# Stress alignment of tetragonal Jahn–Teller vacancies

## The model and the claim

Model the singly positive vacancy in silicon as a centre that a Jahn–Teller distortion has lowered from tetrahedral to tetragonal symmetry. Its distortion axis lies along one of the cube axes $x=[100]$, $y=[010]$, $z=[001]$. The number densities in these three orientations are $n_x,n_y,n_z$. Their sum $n$ and the charge state are fixed, and the vacancies reorient until they reach equilibrium at temperature $T$. Boltzmann's constant is $k$.

Tension is positive, strains are tensor components, and repeated indices $i,j,l$ are summed. The cubic host obeys Hooke's law, abbreviated $\sigma=C\varepsilon$:

$$\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\qquad \sigma_{xy}=2C_{44}\varepsilon_{xy},\tag{1}$$

with cyclic permutations. The host is stable, so $C_{11}-C_{12}$, $C_{11}+2C_{12}$ and $C_{44}$ are positive. A uniaxial stress $s$ along the unit vector $\mathbf m$ is $\sigma_{ij}=s\,m_im_j$.

Represent a vacancy by forces $\mathbf F^a$ that it exerts on the surrounding atoms, at positions $\mathbf R^a$ from its centre, with zero net force and zero net torque. Its **elastic dipole** is

$$P_{ij}=\sum_a F^a_iR^a_j.\tag{2}$$

Zero net force makes $P$ independent of the origin, and zero torque makes it symmetric. Outward forces give positive diagonal components.

> **Predict.** How many independent components does $P$ have for a tetragonal centre?

A centre with axis $z$ is unchanged by the fourfold rotation-reflection $(x,y,z)\to(y,-x,-z)$. Applied twice, this operation reverses $P_{xz}$ and $P_{yz}$, so both vanish. Applied once, it reverses $P_{xy}$ and exchanges $P_{xx}$ with $P_{yy}$. Two components remain, $P_\parallel$ along the axis and $P_\perp$ across it:

$$\begin{aligned}P^{(x)}&=\mathrm{diag}(P_\parallel,P_\perp,P_\perp),\\ P^{(y)}&=\mathrm{diag}(P_\perp,P_\parallel,P_\perp),\\ P^{(z)}&=\mathrm{diag}(P_\perp,P_\perp,P_\parallel).\end{aligned}\tag{3}$$

Write $\Delta P=P_\parallel-P_\perp$. The claim is that stress along $[001]$ gives $n_x=n_y$ and

$$\boxed{\frac{n_z}{n_x}=\exp\!\left[\frac{s\,(P_\parallel-P_\perp)}{(C_{11}-C_{12})\,kT}\right]}\tag{4}$$

while stress along $[111]$ leaves the three orientations equally populated.

## Route 1: the energy of one vacancy and the Boltzmann distribution

### Step 1. Couple the vacancy to the load

Collect the atomic displacements in a vector $u$, the vacancy's forces in $F$, and the constant surface forces of the load in $L$. Let $K$ be the harmonic stiffness matrix of the host, with rigid motions excluded. The potential energy of crystal and load together is

$$\Phi=\tfrac12u^{\mathsf T}Ku-(F+L)^{\mathsf T}u.$$

> **Predict.** After minimising over $u$, which term can tell the three orientations apart?

The minimum lies at $u=K^{-1}(F+L)$. Because $K$ is symmetric,

$$\Phi_{\min}=-\tfrac12F^{\mathsf T}K^{-1}F-F^{\mathsf T}K^{-1}L-\tfrac12L^{\mathsf T}K^{-1}L.$$

The first term is the relaxation energy of the vacancy, which cubic symmetry makes equal for the three orientations far from any surface. The last term does not involve the vacancy. The cross term remains, and in it $K^{-1}L$ is the displacement that the load produces in the host without the vacancy.

Take this displacement near the vacancy to be $u_i^a=\varepsilon_{ij}R_j^a$, where $\varepsilon$ is the uniform strain due to the load. With definition (2), the cross term for orientation $\nu$ becomes

$$U_\nu=-\sum_aF_i^a\varepsilon_{ij}R_j^a=-P^{(\nu)}_{ij}\varepsilon_{ij}.\tag{5}$$

### Step 2. Find the strain for a load along [001]

Here $\sigma_{zz}=s$ and the other stress components vanish. Equation (1) gives zero shear strains, $\varepsilon_{xx}=\varepsilon_{yy}$, and

$$s=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_{xx},\qquad 0=C_{12}\varepsilon_{zz}+(C_{11}+C_{12})\varepsilon_{xx}.$$

The solution is

$$\varepsilon_{zz}=\frac{(C_{11}+C_{12})\,s}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad \varepsilon_{xx}=\frac{-C_{12}\,s}{(C_{11}-C_{12})(C_{11}+2C_{12})}.\tag{6}$$

> **Predict.** Does the energy splitting depend on $\varepsilon_{zz}$ alone, or does the sideways contraction enter too?

### Step 3. Compare the orientations

Inserting (3) in (5) gives

$$U_z=-P_\parallel\varepsilon_{zz}-2P_\perp\varepsilon_{xx},\qquad U_x=U_y=-P_\parallel\varepsilon_{xx}-P_\perp(\varepsilon_{xx}+\varepsilon_{zz}).$$

The splitting contains the difference of the two strains, in which the factor $C_{11}+2C_{12}$ cancels:

$$U_x-U_z=\Delta P\,(\varepsilon_{zz}-\varepsilon_{xx})=\frac{s\,\Delta P}{C_{11}-C_{12}}.\tag{7}$$

### Step 4. Populate the levels

The curvature of $\Phi$ about each minimum is the same matrix $K$, so the three orientations have the same vibrational partition function. Take their spin degeneracies to be equal as well. These common factors cancel from the Boltzmann distribution, and for independent vacancies the fraction in orientation $\nu$ is

$$f_\nu=\frac{n_\nu}{n}=\frac{e^{-U_\nu/kT}}{e^{-U_x/kT}+e^{-U_y/kT}+e^{-U_z/kT}}.$$

Thus $n_x=n_y$ and $n_z/n_x=\exp[(U_x-U_z)/kT]$. Substituting (7) gives (4).

### Step 5. Turn the load to [111]

> **Predict.** A load along $[111]$ shears the cubic cell. Will $C_{44}$ appear in the populations?

With $\mathbf m=(1,1,1)/\sqrt3$, each stress component equals $s/3$. Equation (1) gives

$$\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{zz}=\frac{s}{3(C_{11}+2C_{12})},\qquad \varepsilon_{xy}=\varepsilon_{yz}=\varepsilon_{zx}=\frac{s}{6C_{44}}.$$

The dipoles (3) are diagonal, so the shear strains, and with them $C_{44}$, drop out of (5). The equal normal strains give

$$U_x=U_y=U_z=-\frac{s\,(P_\parallel+2P_\perp)}{3(C_{11}+2C_{12})}.$$

The three levels shift together, and $n_x=n_y=n_z=n/3$.

## Route 2: the shape of the crystal and a Maxwell relation

This route treats the crystal as a solid solution of three species. It finds how they deform the sample and obtains their chemical potentials from that deformation, without using the interaction energy (5).

### Step 1. Average the force balance

Consider an elastic continuum of volume $V$ containing many vacancies. Let $\tau=C\varepsilon(\mathbf r)$ be the local elastic stress and $\mathbf b(\mathbf r)$ the density of the vacancies' forces. Mechanical equilibrium requires

$$\partial_l\tau_{il}+b_i=0,$$

and the traction on the surface is that of the uniform applied stress $\sigma$.

> **Predict.** Which operation on this equation brings out the first moment of the forces, definition (2)?

Multiply by the coordinate $r_j$, integrate over the sample, and use the divergence theorem with outward normal $\mathbf N$:

$$\oint r_j\,\sigma_{il}N_l\,dA-\int\tau_{ij}\,dV+\int b_i\,r_j\,dV=0.$$

The surface integral is $V\sigma_{ij}$. The second integral is $V(C\bar\varepsilon)_{ij}$, where $\bar\varepsilon$ is the mean strain. The third is the sum of all the dipoles. Dividing by $V$ gives

$$C\bar\varepsilon=\sigma+\sum_\nu n_\nu P^{(\nu)}.\tag{8}$$

### Step 2. Find the deformation per vacancy

According to (8), species $\nu$ adds $n_\nu\lambda^{(\nu)}$ to the mean strain, where $C\lambda^{(\nu)}=P^{(\nu)}$. The tensor $\lambda^{(\nu)}$ has the dimension of a volume. By (1) and (3) it is diagonal, with components $\lambda_\parallel$ along the distortion axis and $\lambda_\perp$ across it that satisfy

$$C_{11}\lambda_\parallel+2C_{12}\lambda_\perp=P_\parallel,\qquad C_{12}\lambda_\parallel+(C_{11}+C_{12})\lambda_\perp=P_\perp.$$

Subtracting the second equation from the first gives

$$\Delta\lambda\equiv\lambda_\parallel-\lambda_\perp=\frac{\Delta P}{C_{11}-C_{12}}.\tag{9}$$

For any load direction, the relative elongation along the load is $e=m_i\bar\varepsilon_{ij}m_j$. Using $m_x^2+m_y^2+m_z^2=1$,

$$e=\frac{s}{Y}+\sum_\nu n_\nu\ell_\nu,\qquad \ell_\nu=\lambda_\perp+\Delta\lambda\,m_\nu^2,\tag{10}$$

where $Y$ is the host's Young modulus along $\mathbf m$.

> **Predict.** If adding a species lengthens the sample, does tension raise or lower its chemical potential?

### Step 3. Apply the Maxwell relation

The load does work $s\,de$ per unit volume. Define the Gibbs free energy density $g$ as the Helmholtz free energy density minus $se$, with all densities referred to the undeformed volume. At fixed temperature,

$$dg=-e\,ds+\sum_\nu\mu_\nu\,dn_\nu,$$

where $\mu_\nu$ is the chemical potential of species $\nu$. Equality of the mixed second derivatives of $g$ gives

$$\frac{\partial\mu_\nu}{\partial s}=-\frac{\partial e}{\partial n_\nu}=-\ell_\nu.\tag{11}$$

Tension therefore lowers the chemical potential of a species that lengthens the sample. Since $\ell_\nu$ is constant, integration at fixed composition gives $\mu_\nu(s)=\mu_\nu(0)-s\ell_\nu$.

### Step 4. Count the arrangements at zero stress

Take the unloaded solution to be ideal, with $\rho$ lattice sites per unit volume and the same formation free energy $\mu_0$ for each orientation. Each site holds an atom or one of the three kinds of vacancy, so the number of arrangements is

$$W=\frac{(\rho V)!}{[(\rho-n)V]!\,(n_xV)!\,(n_yV)!\,(n_zV)!}.$$

In the limit of a large sample, Stirling's formula gives the mixing entropy $S=k\ln W$ as

$$\frac SV=-k\left[(\rho-n)\ln\frac{\rho-n}{\rho}+\sum_\nu n_\nu\ln\frac{n_\nu}{\rho}\right].$$

Differentiate $-TS/V$ with respect to $n_\nu$, remembering that $n$ contains $n_\nu$, and add $\mu_0$ and the stress term:

$$\mu_\nu=\mu_0+kT\ln\frac{n_\nu}{\rho-n}-s\,\ell_\nu.\tag{12}$$

> **Predict.** What condition on the $\mu_\nu$ holds when vacancies can turn but their total number is fixed?

### Step 5. Equilibrate

Turning vacancies from $x$ to $z$ means $dn_z=-dn_x$, which changes $g$ by $(\mu_z-\mu_x)\,dn_z$ at fixed stress. The same holds for the other pairs, so the minimum of $g$ has $\mu_x=\mu_y=\mu_z$. In these equalities $\mu_0$, $\rho-n$ and $\lambda_\perp$ cancel. Equations (9), (10) and (12) leave

$$\frac{n_z}{n_x}=\exp\!\left[\frac{s\,\Delta P\,(m_z^2-m_x^2)}{(C_{11}-C_{12})\,kT}\right],\tag{13}$$

and likewise for $n_y/n_x$ with $m_y$ in place of $m_z$.

For $[001]$, $m_z^2=1$ and $m_x=m_y=0$, which gives $n_x=n_y$ and equation (4). For $[111]$, each $m_\nu^2$ is $1/3$, the exponents vanish, and the three populations are equal.

## What each route assumes

**Both routes** assume a linearly elastic cubic host under uniform stress, with elastic constants that the vacancies do not change. Each vacancy occupies one of three localised tetragonal orientations, with no tunnelling splitting. The dipole components do not depend on stress. The number and charge state of the vacancies are fixed, and the load is held until the orientations have equilibrated.

**Route 1** adds microscopic premises:

- The lattice is harmonic, and each vacancy acts on it through constant forces.
- The atoms on which these forces act follow the uniform strain of the load.
- The vacancies are independent, far from surfaces, and have equal spin degeneracy in the three orientations.

**Route 2** adds macroscopic premises:

- The mean strain is linear in the stress and in the three densities, as in (8).
- The sample has a Gibbs free energy with continuous second derivatives in these variables.
- The unloaded solution is ideal, and the sample contains enough vacancies for Stirling's formula.

In Route 2, equation (8) can serve as the definition of $P$. Steps 2 to 5 then need no model of the forces.

> **Predict.** Which half of the claim survives if the dipoles depend on stress?

The $[111]$ half survives. A threefold rotation about $[111]$ leaves both the crystal and the load unchanged while permuting the three orientations. Independent vacancies in these orientations therefore have equal free energies, whether or not their response is linear. For $[001]$, equation (11) requires $s\,\Delta\lambda$ in the exponent to be replaced by $\int_0^s(\ell_z-\ell_x)\,ds'$.

## Worked case

Load the crystal with a tension of 50 MPa along $[001]$ at 20 K. The compiled values for silicon are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated), and the model takes them to hold at this temperature. For the singly positive vacancy, assume $P_\parallel$ = −5 eV and $P_\perp$ = −10 eV. The energies and populations below rest on these assumed values and are results of the model.

> **Predict.** Both components are negative, so this vacancy pulls its surroundings inward. Does tension favour the orientation along the load?

It does, because the sign of $\Delta P$ decides, and $\Delta P$ = 5 eV is positive.

In Route 1, equation (6) gives $\varepsilon_{zz}$ = 3.85 × 10⁻⁴ and $\varepsilon_{xx}$ = −1.07 × 10⁻⁴. The levels are $U_z$ = -0.22 meV and $U_x$ = 2.24 meV, separated by 2.46 meV.

In Route 2, equation (9) gives $\Delta\lambda$ = 7.88 Å³. The load does work $s\,\Delta\lambda$ = 2.46 meV for each vacancy that turns from $x$ to $z$, equal to the splitting of Route 1.

With $kT$ = 1.72 meV, the exponent in (4) is 1.43. Whenever $n_x=n_y$, the ratio $r=n_z/n_x$ fixes the fractions as $f_z=r/(r+2)$ and $f_x=f_y=1/(r+2)$.

> **Predict.** Keep the magnitude of the stress. What happens under compression, or under tension along $[110]$?

By (13), compression along $[001]$ reverses the exponent. Tension along $[110]$ has $m_z^2-m_x^2=-1/2$, which reverses and halves it.

The fraction $f_\nu$ of vacancies in an orientation is plotted against the stress $s$ for three load directions, at $T$ = 20 K and with the assumed $\Delta P$ = 5 eV. Tension along $[001]$ gathers nearly all the vacancies into $z$, whereas compression empties that orientation and shares them between $x$ and $y$, so that $f_x=f_y$ approaches 1/2. Along $[110]$, $f_z$ responds in the opposite sense and more gradually, and along $[111]$ every fraction stays at 1/3.

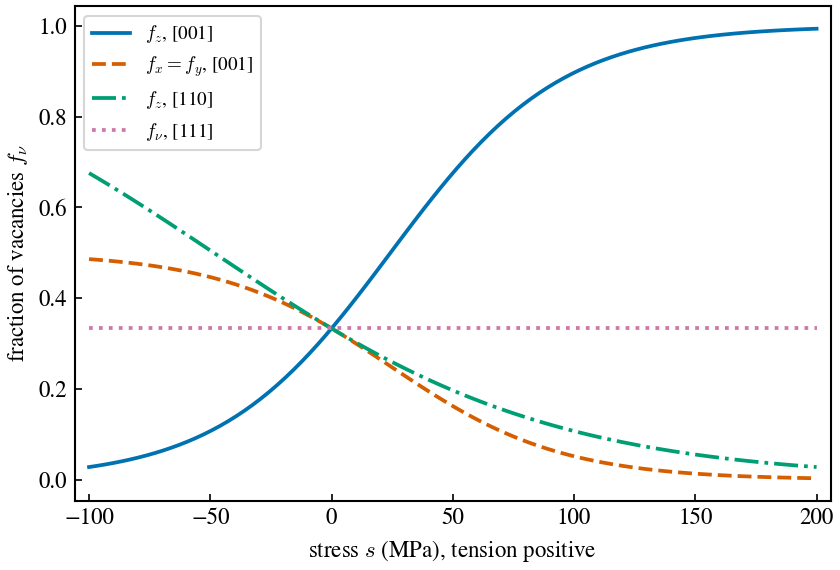

| Load | $n_z/n_x$ | $f_z$ | $f_x=f_y$ |
|---|---|---|---|
| Tension along $[001]$ | 4.16 | 0.676 | 0.162 |
| Compression along $[001]$ | 0.240 | 0.107 | 0.446 |
| Tension along $[110]$ | 0.490 | 0.197 | 0.402 |
| Either sign along $[111]$ | 1 | 1/3 | 1/3 |

Solving (4) for the $[001]$ stress that produces a chosen fraction $f_z$ gives

$$s=\frac{(C_{11}-C_{12})\,kT}{\Delta P}\,\ln\frac{2f_z}{1-f_z}.$$

For $f_z$ = 0.9 at 20 K, the model requires a tension of 101 MPa.